# Effective permittivity of a Si/SiGe nanosheet superlattice

## What I want to know

I want the permittivity that a fine superlattice presents to light travelling along its normal, with the first term that depends on its period. My stack repeats a layer 1 of 8 nm, which stands for Si, and a layer 2 of 12 nm, which stands for SiGe. The vacuum wavelength is $\lambda=$ 1550 nm.

For the relative permittivities at this wavelength I use the assumed values $\varepsilon_1=$ 12 and $\varepsilon_2=$ 13.5. The numbers below therefore belong to this model superlattice.

My premises and conventions are these:

- The stack is infinite and periodic along $z$, with sharp, flat interfaces. Its period is $P=d_1+d_2$, here 20 nm.
- Layer 1 fills the fraction $f=d_1/P$, here 0.400. Layer 2 fills $g=1-f$.
- Both layers are isotropic, local, lossless and nonmagnetic, with $\varepsilon_1,\varepsilon_2>0$ and $n_j=\sqrt{\varepsilon_j}$.
- Fields vary in time as $e^{-i\omega t}$, and $k_0=\omega/c=2\pi/\lambda$.
- The light travels along $z$, with its electric field along $x$, in the layer planes.
- A Bloch wave obeys $E(z+P)=e^{iKP}E(z)$. I define $\varepsilon_{\rm eff}=(K/k_0)^2$ on the branch where $KP\to0$ as $P\to0$.

I take the fine-period limit by shrinking $P$ at fixed $\omega$ and fixed $f$. The layer permittivities then stay constant during the expansion.

## First attempt: this one is wrong

**Everything in this section leads to a wrong answer. I keep it to locate the mistake.**

I argued that the electric displacement is continuous at an interface. In a period much shorter than the wavelength it should then have one common value $D$ in both layers. The electric fields would be

$$E_1=\frac{D}{\varepsilon_0\varepsilon_1},\qquad E_2=\frac{D}{\varepsilon_0\varepsilon_2}.$$

Here $\varepsilon_0$ is the vacuum permittivity. Averaging the electric field over a period gave

$$\langle E\rangle=\frac{D}{\varepsilon_0}\left(\frac{f}{\varepsilon_1}+\frac{g}{\varepsilon_2}\right).$$

I divided $D$ by $\varepsilon_0\langle E\rangle$ and obtained

$$\varepsilon_{\rm wrong}=\left(\frac{f}{\varepsilon_1}+\frac{g}{\varepsilon_2}\right)^{-1}\qquad\text{(wrong)}.$$

For the model stack this is 12.8571. I took it as the limit for $P/\lambda\to0$ and expected the period to enter through an added term proportional to $(P/\lambda)^2$.

## The symptom

To find the coefficient of that added term, I calculated the Bloch wave without assuming a short period. Maxwell's equations for this polarization reduce to

$$\frac{d^2E}{dz^2}+k_0^2\,\varepsilon(z)E=0.$$

The tangential electric field $E$ is continuous at each interface. The tangential magnetic field is continuous too, and it is proportional to $dE/dz$ in nonmagnetic layers. I therefore carry the two continuous quantities $E$ and $E'/k_0$ through the stack. With $\delta_j=n_jk_0d_j$, layer $j$ multiplies the column $(E,\,E'/k_0)^T$ by

$$M_j=\begin{pmatrix}\cos\delta_j & \sin\delta_j/n_j\\ -n_j\sin\delta_j & \cos\delta_j\end{pmatrix}.$$

Each $M_j$ has determinant 1, and so has the period matrix $M_2M_1$. Its eigenvalues multiply to 1, and the Bloch condition makes them $e^{iKP}$ and $e^{-iKP}$. Half the trace gives

$$\cos KP=\cos\delta_1\cos\delta_2-\frac12\left(\frac{n_1}{n_2}+\frac{n_2}{n_1}\right)\sin\delta_1\sin\delta_2 .$$

I solve this for $KP$ between 0 and $\pi$ and call the resulting permittivity $\varepsilon_B$. At the period of the stack I get $\varepsilon_B=$ 12.900072.

If $\varepsilon_{\rm wrong}$ were the right limit, the scaled difference

$$Q=(\varepsilon_B-\varepsilon_{\rm wrong})\left(\frac{\lambda}{P}\right)^2$$

would settle at the coefficient I was after. I halved the period twice at fixed $f$:

| Period (nm) | $\varepsilon_B-\varepsilon_{\rm wrong}$ | $Q$ |
|---|---|---|
| 20 | 0.0429 | 258 |
| 10 | 0.0429 | 1030 |
| 5 | 0.0429 | 4120 |

$Q$ does not settle. It grows by a factor of 3.995 at the first halving and 3.999 at the second. A factor of four per halving is what a difference independent of $P$ produces when I multiply it by $(\lambda/P)^2$. The fault therefore sits in the term that should survive at $P\to0$. Adding a period correction to $\varepsilon_{\rm wrong}$ cannot remove it.

## The faulty line

The faulty line is the claim that $D$ has one common value in both layers.

At an interface without free charge, the continuous component of the displacement is the one **normal** to the interface. Here the wave travels along $z$ and its field points along $x$. The normal component of $D$ is zero on both sides, so its continuity says nothing about the field I was averaging.

The condition that does act on this field is continuity of the tangential $E$. At an interface it gives

$$E_1=E_2,\qquad \frac{D_1}{D_2}=\frac{\varepsilon_1}{\varepsilon_2}.$$

The displacement jumps whenever the two permittivities differ. My first attempt had exchanged the continuous field and the jumping one.

The inverse-permittivity average answers a different question. For a static field along $z$ without free charge, $\nabla\cdot\mathbf D=0$ makes $D_z$ uniform through the stack, and $E_z=D_z/(\varepsilon_0\varepsilon)$ varies from layer to layer. The algebra of the first attempt then applies. It does not apply to a field in the layer planes.

## Mended derivation

### The limit of vanishing period

Let $s=k_0P$. Then $\delta_1=n_1fs$ and $\delta_2=n_2gs$. To first order in $s$, the two layer matrices are

$$M_1=1+fs\begin{pmatrix}0&1\\-\varepsilon_1&0\end{pmatrix}+O(s^2),\qquad M_2=1+gs\begin{pmatrix}0&1\\-\varepsilon_2&0\end{pmatrix}+O(s^2).$$

Their product is

$$M_2M_1=1+s\begin{pmatrix}0&1\\-\bar\varepsilon&0\end{pmatrix}+O(s^2),\qquad \bar\varepsilon=f\varepsilon_1+g\varepsilon_2 .$$

The matrix behind $s$ has eigenvalues $\pm i\sqrt{\bar\varepsilon}$. Comparison with $e^{\pm iKP}=1\pm iKP+\dots$ gives $KP=\sqrt{\bar\varepsilon}\,s$ to leading order, and hence $\varepsilon_{\rm eff}\to\bar\varepsilon$.

The corresponding eigenvector is $(1,\,i\sqrt{\bar\varepsilon})^T$. Its first entry is not zero, and each layer changes the column by an amount of order $s$. The electric field is therefore uniform across a period to leading order. The average displacement is $\varepsilon_0\bar\varepsilon E$, which is the corrected form of my field-averaging argument.

### The first term that depends on the period

I now expand the Bloch relation through $s^4$. The product of cosines is

$$\cos\delta_1\cos\delta_2=1-\frac{\delta_1^2+\delta_2^2}{2}+\frac{\delta_1^4+\delta_2^4}{24}+\frac{\delta_1^2\delta_2^2}{4}+O(s^6).$$

For the product of sines I use $n_1/n_2+n_2/n_1=(\varepsilon_1+\varepsilon_2)/(n_1n_2)$, which cancels the refractive indexes in front:

$$\frac12\left(\frac{n_1}{n_2}+\frac{n_2}{n_1}\right)\sin\delta_1\sin\delta_2
=\frac{\varepsilon_1+\varepsilon_2}{2}\,fg\,s^2\left[1-\frac{\varepsilon_1f^2+\varepsilon_2g^2}{6}s^2\right]+O(s^6).$$

The coefficient of $s^2$ in $\cos KP$ is

$$-\frac12\left[\varepsilon_1f^2+\varepsilon_2g^2+(\varepsilon_1+\varepsilon_2)fg\right]=-\frac{\bar\varepsilon}{2},$$

because $f+g=1$. The coefficient of $s^4$ is

$$B=\frac{\varepsilon_1^2f^4+\varepsilon_2^2g^4}{24}+\frac{\varepsilon_1\varepsilon_2f^2g^2}{4}+\frac{fg(\varepsilon_1+\varepsilon_2)(\varepsilon_1f^2+\varepsilon_2g^2)}{12}.$$

On the other side of the relation I have $(KP)^2=s^2\varepsilon_{\rm eff}$. The right side of the Bloch relation is even in $s$, and $(\arccos u)^2$ has a power series in $1-u$ around $u=1$. I can therefore write $\varepsilon_{\rm eff}=\bar\varepsilon+Cs^2+O(s^4)$, which gives

$$\cos KP=1-\frac{\bar\varepsilon}{2}s^2+\left(\frac{\bar\varepsilon^2}{24}-\frac C2\right)s^4+O(s^6).$$

Equating the coefficients of $s^4$ yields $C=\bar\varepsilon^2/12-2B$, or

$$12C=\bar\varepsilon^2-\varepsilon_1^2f^4-\varepsilon_2^2g^4-6\varepsilon_1\varepsilon_2f^2g^2-2fg(\varepsilon_1+\varepsilon_2)(\varepsilon_1f^2+\varepsilon_2g^2).$$

I collect the terms one product of permittivities at a time:

- For $\varepsilon_1^2$: $f^2-f^4-2f^3g=f^2(1-f^2-2fg)=f^2g^2$.
- For $\varepsilon_2^2$: the same expression with $f$ and $g$ exchanged, again $f^2g^2$.
- For $\varepsilon_1\varepsilon_2$: $2fg-6f^2g^2-2fg(f^2+g^2)=4f^2g^2-6f^2g^2=-2f^2g^2$.

Both simplifications use $1=(f+g)^2=f^2+2fg+g^2$. The three terms form a square:

$$C=\frac{f^2g^2(\varepsilon_1-\varepsilon_2)^2}{12}.$$

With $s^2=4\pi^2(P/\lambda)^2$ the result is

$$\boxed{\;\varepsilon_{\rm eff}=f\varepsilon_1+(1-f)\varepsilon_2+\frac{\pi^2}{3}\left(\frac P\lambda\right)^2f^2(1-f)^2(\varepsilon_1-\varepsilon_2)^2+O\!\left(\frac{P^4}{\lambda^4}\right)\;}$$

### A second route to the coefficient

I want a check that does not pass through the same cancellations, so I expand the permittivity in harmonics of the superlattice. With $G=2\pi/P$,

$$\varepsilon(z)=\sum_m\varepsilon_me^{imGz},\qquad |\varepsilon_m|^2=(\varepsilon_1-\varepsilon_2)^2\frac{\sin^2(\pi mf)}{\pi^2m^2}\quad(m\ne0),$$

and the zeroth harmonic is $\bar\varepsilon$. I write the Bloch wave as $E=e^{iKz}\sum_mE_me^{imGz}$. The wave equation becomes

$$\left[(K+mG)^2-\bar\varepsilon k_0^2\right]E_m=k_0^2\sum_{l\ne m}\varepsilon_{m-l}E_l .$$

For $m\ne0$ and a short period, the bracket tends to $m^2G^2$. To leading order, $E_0$ drives each of these harmonics:

$$E_m=\frac{k_0^2\varepsilon_m}{m^2G^2}E_0 .$$

I insert this in the equation for $m=0$. A real $\varepsilon(z)$ has $\varepsilon_{-m}=\varepsilon_m^*$, and $k_0/G=P/\lambda$. The leading correction is

$$\varepsilon_{\rm eff}-\bar\varepsilon=\left(\frac P\lambda\right)^2\sum_{m\ne0}\frac{|\varepsilon_m|^2}{m^2}
=\frac{2(\varepsilon_1-\varepsilon_2)^2}{\pi^2}\left(\frac P\lambda\right)^2\sum_{m=1}^{\infty}\frac{\sin^2(\pi mf)}{m^4}.$$

To evaluate the sum I write $\sin^2(\pi mf)=[1-\cos(2\pi mf)]/2$ and use the Fourier series, valid for $0\le f\le1$,

$$\sum_{m=1}^{\infty}\frac{\cos(2\pi mf)}{m^4}=\frac{\pi^4}{90}-\frac{\pi^4}{3}f^2(1-f)^2 .$$

At $f=0$ it gives $\sum_m m^{-4}=\pi^4/90$, which cancels the constant. The sine sum is therefore $\pi^4f^2(1-f)^2/6$, and the factor $\pi^2/3$ returns.

This route also explains the sign. Every harmonic contributes a term that is zero or positive, so the leading period correction cannot lower $\varepsilon_{\rm eff}$.

## Repeating the test that failed

For the model stack the layer average is $\bar\varepsilon=$ 12.9000, and the period term adds 7.10 × 10⁻⁵. I repeat the scaling test with $\bar\varepsilon$ in place of $\varepsilon_{\rm wrong}$:

| Period (nm) | $\varepsilon_B-\bar\varepsilon$ | $(\varepsilon_B-\bar\varepsilon)(\lambda/P)^2$ |
|---|---|---|
| 20 | 7.16 × 10⁻⁵ | 0.42995 |
| 10 | 1.78 × 10⁻⁵ | 0.42726 |
| 5 | 4.44 × 10⁻⁶ | 0.42659 |

The last column now settles. The formula predicts the limit $\pi^2f^2g^2(\varepsilon_1-\varepsilon_2)^2/3=$ 0.42637. At the full period, the difference $\varepsilon_B-\bar\varepsilon$ departs from the derived period term by 0.84 percent of that term. At a quarter of the period the departure is 0.052 percent.

## How large the error was

The two averages differ by

$$\bar\varepsilon-\varepsilon_{\rm wrong}=\frac{fg(\varepsilon_1-\varepsilon_2)^2}{f\varepsilon_2+g\varepsilon_1}.$$

This is positive whenever both layers are present and their permittivities differ, so the wrong average is too low. In the model stack the difference is 0.0429. Measured against the Bloch value, $\varepsilon_{\rm wrong}$ is too low by 0.333 percent.

That percentage looks harmless until I compare it with the term I set out to find. The ratio of the averaging error to the period correction is

$$\frac{\bar\varepsilon-\varepsilon_{\rm wrong}}{(\pi^2/3)(P/\lambda)^2f^2g^2(\varepsilon_1-\varepsilon_2)^2}=\frac{3}{\pi^2fg\,(f\varepsilon_2+g\varepsilon_1)}\left(\frac\lambda P\right)^2 ,$$

which is 604 here. Both quantities contain the factor $(\varepsilon_1-\varepsilon_2)^2$, which cancels. Shrinking the period makes the ratio grow as $P^{-2}$.

The comparison of the averaging error with the period correction is plotted here against the period, with $f=$ 0.400, $\lambda=$ 1550 nm and the layer permittivities of the model stack held fixed. The averaging error stays level while the period correction falls as $P$ shrinks, so the gap between them widens on the logarithmic scale. The full Bloch difference follows the derived $P^2$ term at short periods and rises above it at long ones.

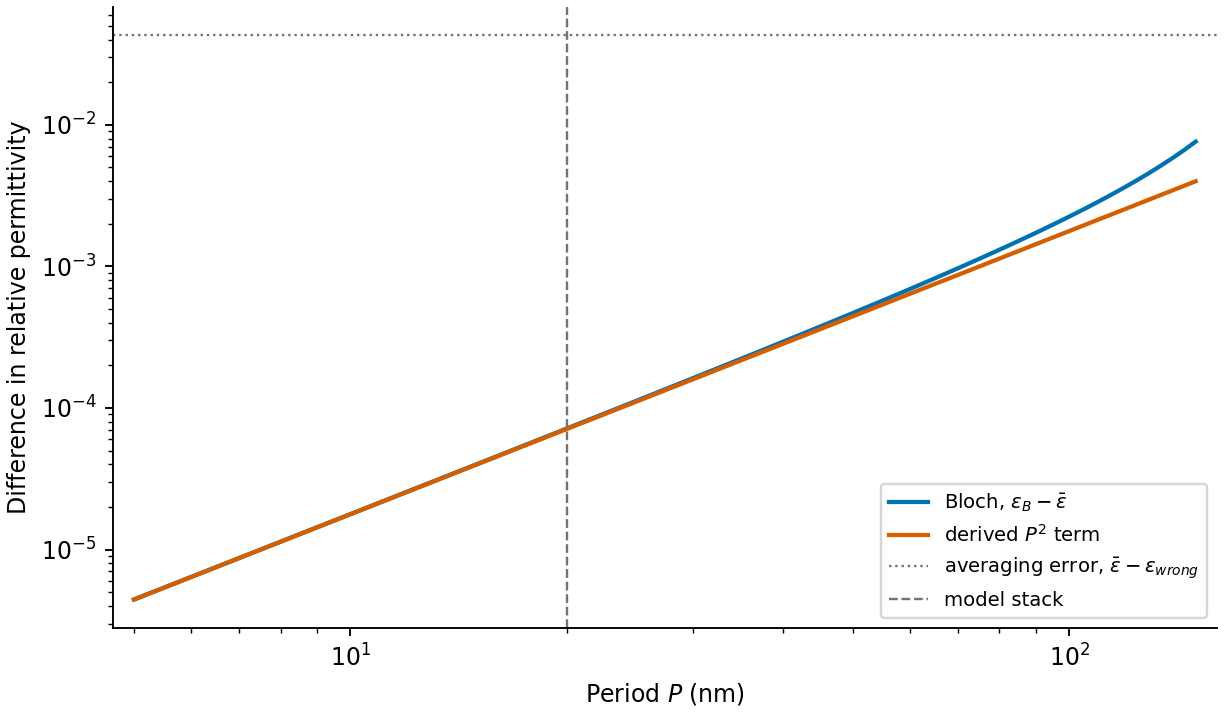

I can also express the error as a thickness. Suppose I know the Bloch phase $\Phi=KNP$ accumulated over $N=$ 50 periods inside the infinite stack, a true length of 1000 nm. If I convert this phase to a length with a permittivity $\varepsilon$, I get $\Phi/(k_0\sqrt{\varepsilon})$. The length error is

$$\Delta L=NP\left(\sqrt{\frac{\varepsilon_B}{\varepsilon}}-1\right).$$

With $\varepsilon=\varepsilon_{\rm wrong}$ the inferred length is too large by 1.67 nm. With $\varepsilon=\bar\varepsilon$, leaving out the period correction altogether, it is too large by 0.00277 nm. In this model stack, choosing the average that fits the field direction matters more than including the period term.